# Slowdown of densification in a laterally constrained sintered layer

## The question and the premises

**Student:** A porous die-attach layer is bonded to its substrate, so it cannot shrink in the plane. A free piece of the same material shrinks along three axes, and the layer along one. Why is the densification rate of the layer not simply one third of the free rate?

**Lecturer:** That count assumes that the thickness strain rate keeps its free value when the other two directions are held. Holding them takes an in-plane stress, and that stress acts on the thickness too. To find the stress and its effect, I take five premises.

1. **Continuum.** The porous material is a continuum with relative density $\rho$, the volume fraction of solid, where $0<\rho<1$. The solid has a constant mass density, and no solid enters or leaves a material element.
2. **Material law.** The material is isotropic and has no elastic strain. Its stress is the sum of a viscous part, linear in the strain rate, and a part independent of the strain rate, which drives shrinkage. The viscous part dissipates energy at every nonzero strain rate. The coefficients depend on the state of the material, meaning its density, microstructure and temperature, and not on the stress or the strain rate.
3. **State.** At the instant considered, the state is uniform and is the same in the layer as in the free piece with which we compare it. The temperature is constant in time, so there is no thermal strain.
4. **Equilibrium.** The model has no inertia and no body forces, so the stress obeys $\partial\sigma_{ij}/\partial x_j=0$. Stresses are measured from the ambient pressure, which also acts in the pores.
5. **Geometry.** The layer fills $0\le z\le h$ and has no edges. Its fields are periodic in $x$ and $y$, with any periods, which includes fields independent of $x$ and $y$. It adheres without slip to a rigid substrate at rest at $z=0$, and its top is free of traction. The free piece has no traction anywhere on its surface.

**Student:** Shrinkage can be given either sign. Which do you take?

**Lecturer:** Tension and extension are positive, so shrinkage is a negative strain rate. Repeated indexes $i,j,k,l$ are summed, while $x,y,z$ label single components. A dot on $\rho$, on $h$ or on a volume means the time derivative following the material. From the velocity $v_i$ we form the strain rate, its trace and its deviator:

$$
\dot\varepsilon_{ij}=\frac12\left(\frac{\partial v_i}{\partial x_j}+\frac{\partial v_j}{\partial x_i}\right),\qquad
\theta=\dot\varepsilon_{kk},\qquad
d_{ij}=\dot\varepsilon_{ij}-\frac{\theta}{3}\delta_{ij}.
\tag{1}
$$

The trace $\theta$ is the relative rate of change of volume, and the traceless tensor $d_{ij}$ is the rate of change of shape. Both refer to the current dimensions, so the accumulated strain need not be small.

## The material law and the free rate

**Student:** A linear relation between two symmetric tensors can have many coefficients. How many does premise 2 leave?

**Lecturer:** Three. Write the law as $\sigma_{ij}=A_{ij}+C_{ijkl}\dot\varepsilon_{kl}$. An isotropic tensor of second rank is a multiple of $\delta_{ij}$, so $A_{ij}=\Sigma\,\delta_{ij}$. An isotropic tensor of fourth rank that is symmetric in $i$ and $j$ has the form

$$
C_{ijkl}=\lambda\,\delta_{ij}\delta_{kl}+G\,(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}).
$$

Hence $\sigma_{ij}=(\Sigma+\lambda\theta)\delta_{ij}+2G\dot\varepsilon_{ij}$. Insert $\dot\varepsilon_{ij}=d_{ij}+\theta\delta_{ij}/3$ and define $K=\lambda+2G/3$:

$$
\sigma_{ij}=(\Sigma+K\theta)\,\delta_{ij}+2G\,d_{ij}.
\tag{2}
$$

We call $K$ the bulk viscosity, $G$ the shear viscosity and $\Sigma$ the sintering stress. With the mean stress $\sigma_{\mathrm m}=\sigma_{kk}/3$, the trace and the traceless part of (2) are

$$
\sigma_{\mathrm m}=\Sigma+K\theta,\qquad
\sigma_{ij}-\sigma_{\mathrm m}\delta_{ij}=2G\,d_{ij}.
\tag{3}
$$

The dissipation per unit volume is the viscous part of the stress contracted with the strain rate. The cross terms vanish because $d_{ij}$ is traceless, which leaves

$$
D=K\theta^2+2G\,d_{ij}d_{ij}.
\tag{4}
$$

Premise 2 requires $D>0$ for a pure change of volume and for a pure change of shape, so $K>0$ and $G>0$.

**Student:** Your $\Sigma$ enters with the sign of a tension. Should a stress that shrinks the material not be compressive?

**Lecturer:** Set $\theta=0$ in (3), and you find $\sigma_{\mathrm m}=\Sigma$. So $\Sigma$ is the hydrostatic tension that must be applied to stop the volume from changing. At any smaller mean stress, $\theta=(\sigma_{\mathrm m}-\Sigma)/K$ is negative. An unloaded material that shrinks therefore has $\Sigma>0$.

To connect $\theta$ with the density, follow an element of volume $V$. By premise 1 its volume of solid, $\rho V$, is constant. Differentiating gives $\dot\rho V+\rho\dot V=0$, and since $\dot V/V=\theta$,

$$
\frac{\dot\rho}{\rho}=-\theta.
\tag{5}
$$

For the free piece, $\sigma_{ij}=0$ satisfies equilibrium and the condition on the surface. Then (3) gives $d_{ij}=0$, so the piece shrinks at the same rate in all directions. With the subscript f for free,

$$
\theta_{\mathrm f}=-\frac{\Sigma}{K},\qquad
\dot\varepsilon_{\mathrm f}=\frac{\theta_{\mathrm f}}{3}=-\frac{\Sigma}{3K},\qquad
\left(\frac{\dot\rho}{\rho}\right)_{\mathrm f}=-3\dot\varepsilon_{\mathrm f}.
\tag{6}
$$

Here $\dot\varepsilon_{\mathrm f}$ is the free linear rate, and the velocity field $v_i=\dot\varepsilon_{\mathrm f}x_i$ produces it.

## The viscous Poisson ratio

**Student:** You have excluded elasticity, so I do not see where a Poisson ratio can come from. If I define it as minus the lateral strain rate over the axial one, your free piece gives $-1$ whatever its viscosities are.

**Lecturer:** We define it from the part of the strain rate that the stress causes, after subtracting the free rate. Solve (3) for $d_{ij}$ and $\theta$, and put the strain rate together again:

$$
\dot\varepsilon_{ij}
=\frac{\sigma_{ij}-\sigma_{\mathrm m}\delta_{ij}}{2G}+\frac{\sigma_{\mathrm m}-\Sigma}{3K}\,\delta_{ij}.
$$

The term in $\Sigma$ is $\dot\varepsilon_{\mathrm f}\delta_{ij}$. Take the $xx$ component, write $\sigma_{\mathrm m}=(\sigma_{xx}+\sigma_{yy}+\sigma_{zz})/3$ and collect terms:

$$
\dot\varepsilon_{xx}=\dot\varepsilon_{\mathrm f}
+\left(\frac{1}{3G}+\frac{1}{9K}\right)\sigma_{xx}
-\left(\frac{1}{6G}-\frac{1}{9K}\right)(\sigma_{yy}+\sigma_{zz}).
\tag{7}
$$

Call the first bracket $1/\eta$ and the second $\nu/\eta$. This defines the uniaxial viscosity $\eta$ and the viscous Poisson ratio $\nu$:

$$
\eta=\frac{9KG}{3K+G},\qquad
\nu=\frac{3K-2G}{6K+2G}.
\tag{8}
$$

By isotropy the three normal components have the same form:

$$
\begin{aligned}
\dot\varepsilon_{xx}&=\dot\varepsilon_{\mathrm f}+\frac{\sigma_{xx}-\nu(\sigma_{yy}+\sigma_{zz})}{\eta},\\
\dot\varepsilon_{yy}&=\dot\varepsilon_{\mathrm f}+\frac{\sigma_{yy}-\nu(\sigma_{zz}+\sigma_{xx})}{\eta},\\
\dot\varepsilon_{zz}&=\dot\varepsilon_{\mathrm f}+\frac{\sigma_{zz}-\nu(\sigma_{xx}+\sigma_{yy})}{\eta}.
\end{aligned}
\tag{9}
$$

Under a uniaxial stress along $x$, these give $\nu=-(\dot\varepsilon_{yy}-\dot\varepsilon_{\mathrm f})/(\dot\varepsilon_{xx}-\dot\varepsilon_{\mathrm f})$. That is your definition with the free rate removed from both strain rates.

**Student:** Can $\nu$ then take any value?

**Lecturer:** No. From (8),

$$
1+\nu=\frac{9K}{6K+2G},\qquad
1-\nu=\frac{3K+4G}{6K+2G},\qquad
1-2\nu=\frac{3G}{3K+G}.
\tag{10}
$$

All three are positive because $K$ and $G$ are positive. Thus $-1<\nu<1/2$, and we may divide by any of them. Comparing the last with (8) also gives $\eta=3(1-2\nu)K$.

## The bonded layer

**Student:** The substrate grips the bottom face. Why should the material near the top not shrink sideways, being far from the grip?

**Lecturer:** We can derive that it does not. Try a velocity that depends on $z$ alone. By (1), this gives at every height

$$
\dot\varepsilon_{xx}=\dot\varepsilon_{yy}=\dot\varepsilon_{xy}=0.
\tag{11}
$$

The state is uniform, so by (2) the stress also depends on $z$ alone. Equilibrium reduces to $\partial\sigma_{iz}/\partial z=0$. These three components vanish at the free top, so throughout the layer

$$
\sigma_{xz}=\sigma_{yz}=\sigma_{zz}=0.
\tag{12}
$$

By (2), $\sigma_{xz}=G\,\partial v_x/\partial z$ and $\sigma_{yz}=G\,\partial v_y/\partial z$. The in-plane velocities are therefore independent of height. They vanish on the substrate, so they vanish everywhere. Also $\sigma_{xy}=2G\dot\varepsilon_{xy}=0$.

The remaining unknowns are $\sigma_{xx}$, $\sigma_{yy}$ and $\dot\varepsilon_{zz}$. Put (11) and (12) into the first two lines of (9):

$$
0=\dot\varepsilon_{\mathrm f}+\frac{\sigma_{xx}-\nu\sigma_{yy}}{\eta},\qquad
0=\dot\varepsilon_{\mathrm f}+\frac{\sigma_{yy}-\nu\sigma_{xx}}{\eta}.
$$

Subtracting gives $(1+\nu)(\sigma_{xx}-\sigma_{yy})=0$, so the two stresses have a common value $\sigma_\parallel$. Either equation then yields

$$
\sigma_\parallel=-\frac{\eta\,\dot\varepsilon_{\mathrm f}}{1-\nu}
=\frac{1-2\nu}{1-\nu}\,\Sigma.
\tag{13}
$$

The second form uses $\eta=3(1-2\nu)K$ and (6). This stress is positive: the layer is in biaxial tension, of the size needed to cancel its free shrinkage in the plane.

Now use the third line of (9):

$$
\dot\varepsilon_{zz}=\dot\varepsilon_{\mathrm f}-\frac{2\nu\sigma_\parallel}{\eta}
=\dot\varepsilon_{\mathrm f}+\frac{2\nu}{1-\nu}\,\dot\varepsilon_{\mathrm f}.
$$

The first term is the free shrinkage, and the second is the Poisson response to the two in-plane tensions. Their sum is uniform, so $v_z=\dot\varepsilon_{zz}z$, and at the top $\dot h=\dot\varepsilon_{zz}h$. The thickness strain rate is

$$
\boxed{\;\frac{\dot h}{h}=\dot\varepsilon_{zz}=\frac{1+\nu}{1-\nu}\,\dot\varepsilon_{\mathrm f}\;}
\tag{14}
$$

With the subscript c for constrained, (11) gives $\theta_{\mathrm c}=\dot\varepsilon_{zz}$, whereas $\theta_{\mathrm f}=3\dot\varepsilon_{\mathrm f}$. The two bodies have the same density by premise 3, so by (5) the ratio of their densification rates is

$$
\boxed{\;\phi\equiv\frac{\dot\rho_{\mathrm c}}{\dot\rho_{\mathrm f}}
=\frac{\theta_{\mathrm c}}{\theta_{\mathrm f}}
=\frac{1+\nu}{3(1-\nu)}\;}
\tag{15}
$$

**Student:** You guessed the form of the velocity and found a solution. Another flow, varying along the layer, might densify faster.

**Lecturer:** Suppose there is a second solution allowed by premise 5, and let $w_i$ be the difference of the two velocities. The difference of the stresses, $\tau_{ij}$, has zero divergence. It is purely viscous, because $\Sigma$ cancels in the subtraction. Apply the divergence theorem to one period cell of the layer, with outward normal $n_j$:

$$
\int \tau_{ij}\frac{\partial w_i}{\partial x_j}\,dV=\oint w_i\,\tau_{ij}n_j\,dS.
$$

On the substrate $w_i=0$, on the top $\tau_{ij}n_j=0$, and opposite side faces cancel by periodicity. The right side is therefore zero. The integrand on the left is the dissipation (4) of the flow $w_i$, which is positive wherever that flow has a nonzero strain rate. So $w_i$ has no strain rate and is a rigid motion. A rigid motion that vanishes on the whole plane $z=0$ is zero, and the two solutions coincide. For the free piece the surface integral vanishes too, so (6) is its unique solution apart from a rigid motion.

## Why the layer can thin faster and still densify more slowly

**Student:** For positive $\nu$, equation (14) says that the thickness shrinks faster than the free rate. How can you call that a slowdown?

**Lecturer:** The density responds to the sum of the three normal strain rates. The constraint removes two contributions, each equal to $\dot\varepsilon_{\mathrm f}$, and returns $2\nu\dot\varepsilon_{\mathrm f}/(1-\nu)$ through the thickness. For $\nu<1/2$ we have $\nu/(1-\nu)<1$, so less is returned than was removed. In terms of (15),

$$
1-\phi=\frac{2(1-2\nu)}{3(1-\nu)}>0.
\tag{16}
$$

Since $1+\nu>0$ as well, $0<\phi<1$ for every allowed $\nu$.

You can read the same factor from the stress. The mean stress in the layer is $\sigma_{\mathrm m}=2\sigma_\parallel/3$, which by (13) and (16) equals $(1-\phi)\Sigma$. The first equation of (3) then gives

$$
-\theta_{\mathrm c}=\frac{\Sigma-\sigma_{\mathrm m}}{K}=\phi\,\frac{\Sigma}{K}.
\tag{17}
$$

The tension imposed by the substrate thus cancels the fraction $1-\phi$ of the sintering stress.

**Student:** Then I would raise the sintering stress until the tension no longer matters.

**Lecturer:** By (13) the tension rises in proportion to $\Sigma$. At fixed viscosities both densification rates rise by the same factor, and their ratio is unchanged.

**Student:** The substrate does not move, so it does no work on the layer and takes no energy from it. How can it slow anything?

**Lecturer:** It forces a change of shape, and that dissipates energy. Contract (2) with the strain rate:

$$
\sigma_{ij}\dot\varepsilon_{ij}=\Sigma\theta+D.
$$

The left side is zero in the free piece, where the stress vanishes. It is also zero in the layer, where (11) and (12) make one factor of every product vanish. In both bodies, then, the power $-\Sigma\theta$ supplied by sintering equals the dissipation $D$.

In the free piece $d_{ij}=0$, and all that power goes into changing the volume. In the layer the deviator is diagonal, with entries $-\theta_{\mathrm c}/3$, $-\theta_{\mathrm c}/3$ and $2\theta_{\mathrm c}/3$. Their squares add to $2\theta_{\mathrm c}^2/3$, so the balance reads

$$
-\Sigma\theta_{\mathrm c}=K\theta_{\mathrm c}^2+\frac43G\,\theta_{\mathrm c}^2.
$$

The root $\theta_{\mathrm c}=0$ is excluded, since (2) would then give $\sigma_{zz}=\Sigma$, contrary to (12). The other root gives

$$
\theta_{\mathrm c}=-\frac{\Sigma}{K+4G/3},\qquad
\phi=\frac{K}{K+4G/3}=\frac{3K}{3K+4G}.
\tag{18}
$$

Dividing the first expression in (10) by three times the second shows that this agrees with (15). It also shows that $\phi$ is the share of the layer's dissipation spent on changing volume. The remaining share, $1-\phi$, is spent on changing shape.

## The range of the factor

**Student:** Is my one third ever right?

**Lecturer:** It is right at $\nu=0$, that is, at $G/K=3/2$. There the in-plane tension has no effect on the thickness, and (14) gives $\dot\varepsilon_{zz}=\dot\varepsilon_{\mathrm f}$. Moreover,

$$
\frac{d\phi}{d\nu}=\frac{2}{3(1-\nu)^2}>0,
$$

so no other value of $\nu$ gives one third. For $0<\nu<1/2$ the factor lies between $1/3$ and $1$, and the thickness shrinks faster than the free linear rate. For $-1<\nu<0$ it lies between $0$ and $1/3$, and the thickness shrinks more slowly than the free linear rate.

The two curves lie on opposite sides of the free rate for $0<\nu<1/2$, where the layer thins faster than the free piece and yet densifies more slowly. They are the ratios $\dot\varepsilon_{zz}/\dot\varepsilon_{\mathrm f}$ from (14) and $\phi$ from (15), plotted over the allowed range of $\nu$, their only parameter. The upper curve crosses $1$ at $\nu=0$, just where the lower one crosses your one third.

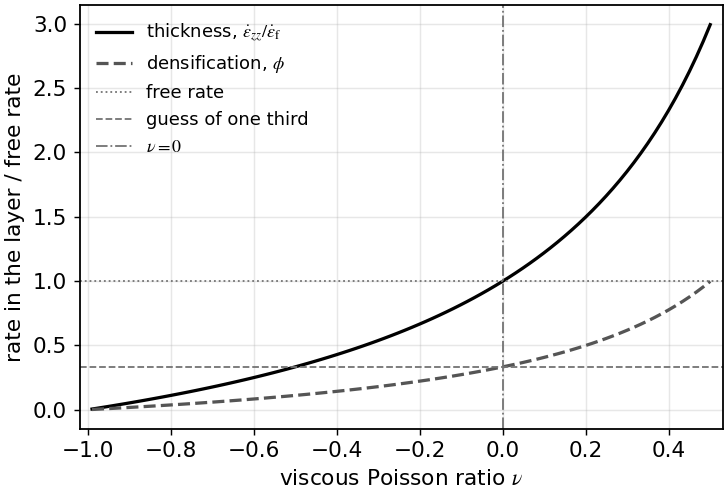

**Student:** As $\nu$ approaches $1/2$ your factor approaches $1$. But that should be the incompressible limit, where nothing densifies at all.

**Lecturer:** By (10), $\nu\to1/2$ means $G/K\to0$, which is a statement about a ratio. If $K$ grows without bound at fixed $G$ and $\Sigma$, both rates in (6) and (18) tend to zero while their quotient tends to $1$. That is your incompressible case. If instead $G$ tends to zero at fixed $K$ and $\Sigma$, the constrained rate tends to the finite free rate. In both cases the share of the dissipation spent on changing shape tends to zero, so the slowdown disappears.

## A die on top

**Student:** A die-attach layer carries a die, so its top is not a free surface. Does that not spoil the solution?

**Lecturer:** Replace the free top by a rigid, weightless die that covers the layer, adheres to it and is free to move along $z$. In our solution the top stays flat, has no in-plane velocity and carries no traction. It therefore meets the conditions set by an unloaded die, and (14) and (15) stand.

If the die is pressed with a pressure $p$, the steps that led to (11) and (12) go through with $\sigma_{zz}=-p$ in place of $\sigma_{zz}=0$. Call the resulting volumetric rate $\theta_p$. With $d_{zz}=2\theta_p/3$, the $zz$ component of (2) is $-p=\Sigma+(K+4G/3)\theta_p$. Hence

$$
\theta_p=-\frac{\Sigma+p}{K+4G/3}=\phi\left(1+\frac{p}{\Sigma}\right)\theta_{\mathrm f}.
$$

The layer matches the densification rate of the unloaded free piece when $\phi(1+p/\Sigma)=1$, which happens at the pressure

$$
p^*=\frac{4G}{3K}\,\Sigma=\frac{2(1-2\nu)}{1+\nu}\,\Sigma.
\tag{19}
$$

**Student:** By (3), the free rate requires zero mean stress. How can that hold while you are pressing on the layer?

**Lecturer:** Equation (2) gives $\sigma_{xx}-\sigma_{zz}=-2G\theta_p$. At $p=p^*$ we have $\theta_p=-\Sigma/K$, so this difference is $2G\Sigma/K=3p^*/2$. Each in-plane stress is then $-p^*+3p^*/2=p^*/2$, a tension. The three normal stresses add to zero, as you require.

## From rates to times

**Student:** Return to the unloaded layer. After a while the free piece is denser than the layer, and premise 3 no longer holds. What does $\phi$ tell me about a finite sintering time?

**Lecturer:** Equation (15) compares rates at equal states, under premises 1 to 5. To integrate it I add a sixth premise: at the given temperature both bodies stay isotropic, and $K$, $G$ and $\Sigma$ are functions of $\rho$ alone, the same functions for both. Each body then stays uniform, because its $\theta$ is uniform. By (5), (6) and (15), the times needed to go from a density $\rho_0$ to a higher density $\rho_1$ are

$$
t_{\mathrm f}=\int_{\rho_0}^{\rho_1}\frac{K}{\Sigma}\,\frac{d\rho}{\rho},\qquad
t_{\mathrm c}=\int_{\rho_0}^{\rho_1}\frac{1}{\phi}\,\frac{K}{\Sigma}\,\frac{d\rho}{\rho}.
\tag{20}
$$

The ratio $t_{\mathrm c}/t_{\mathrm f}$ is the average of $1/\phi$ over the interval with the positive weight $K/(\Sigma\rho)$, so it exceeds $1$. If $\nu$ is constant over the interval, $\phi$ comes out of the integral:

$$
t_{\mathrm c}=\frac{t_{\mathrm f}}{\phi}=\frac{3(1-\nu)}{1+\nu}\,t_{\mathrm f}.
\tag{21}
$$

This holds for each intermediate density too. For a common start at $t=0$, it means that $\rho_{\mathrm c}(t)=\rho_{\mathrm f}(\phi t)$: the layer follows the free curve on a stretched time axis. Its rate at time $t$ is $\phi$ times the rate that the free piece had at the earlier time $\phi t$.

**Student:** Do the two at least have the same thickness when they reach the same density?

**Lecturer:** No, because they reach it with different shapes. Let both start with thickness $h_0$, and use the constancy of $\rho V$. The layer keeps its area, so its volume is proportional to its thickness. The free piece keeps its shape, so its volume is proportional to the cube of its thickness. At the density $\rho_1$,

$$
h_{\mathrm c}=h_0\,\frac{\rho_0}{\rho_1},\qquad
h_{\mathrm f}=h_0\left(\frac{\rho_0}{\rho_1}\right)^{1/3}.
\tag{22}
$$

Since $\rho_0/\rho_1<1$, the layer is the thinner of the two, whatever the viscosities.

## A numerical illustration

**Student:** How large is the slowdown for a nanosilver layer at medium density?

**Lecturer:** Take a model of such a layer with an assumed viscous Poisson ratio of 0.25. Assume also a sintering stress of 5 MPa and a bulk viscosity of 5 GPa s. Let these three stay constant while the relative density rises from an assumed 0.7 to an assumed 0.8, starting from an assumed thickness of 40 µm. The results belong to this model.

By (14), the thickness strain rate is 1.67 times the free linear rate. By (15), densification runs at 0.556 of the free rate, a slowdown of 44.4 percent. These two factors follow from $\nu$ alone.

For the dimensional quantities, (10) gives $G=3(1-2\nu)K/[2(1+\nu)]$, which is 3 GPa s, and $\eta=3(1-2\nu)K$ is 7.50 GPa s. With constant coefficients, (20) integrates to $t_{\mathrm f}=(K/\Sigma)\ln(\rho_1/\rho_0)$. Equations (6), (13), (14), (21) and (22) then give the following values.

| Quantity | Free piece | Bonded layer |
|---|---|---|
| In-plane strain rate (1/s) | −3.33 × 10⁻⁴ | 0 |
| Thickness strain rate (1/s) | −3.33 × 10⁻⁴ | −5.56 × 10⁻⁴ |
| Densification rate $\dot\rho/\rho$ (1/s) | 0.00100 | 5.56 × 10⁻⁴ |
| In-plane stress (MPa) | 0 | 3.33 |
| Mean stress (MPa) | 0 | 2.22 |
| Time to the final density (s) | 134 | 240 |
| Thickness at the final density (µm) | 38.3 | 35 |

**Student:** By (17), I should recover the layer's densification rate from its mean stress. Subtracting that from the sintering stress leaves 2.78 MPa, and dividing by the bulk viscosity gives 5.56 × 10⁻⁴ per second, as in the table. My guess of one third would have given a time of 401 s, which is too long.

**Lecturer:** It is too long because it omits the Poisson contraction under the in-plane tension of 3.33 MPa. With that contraction included, the model layer needs 240 s, or 1.80 times as long as the free piece. By (19), a pressure of 4 MPa on the die would bring the time back to the free value of 134 s.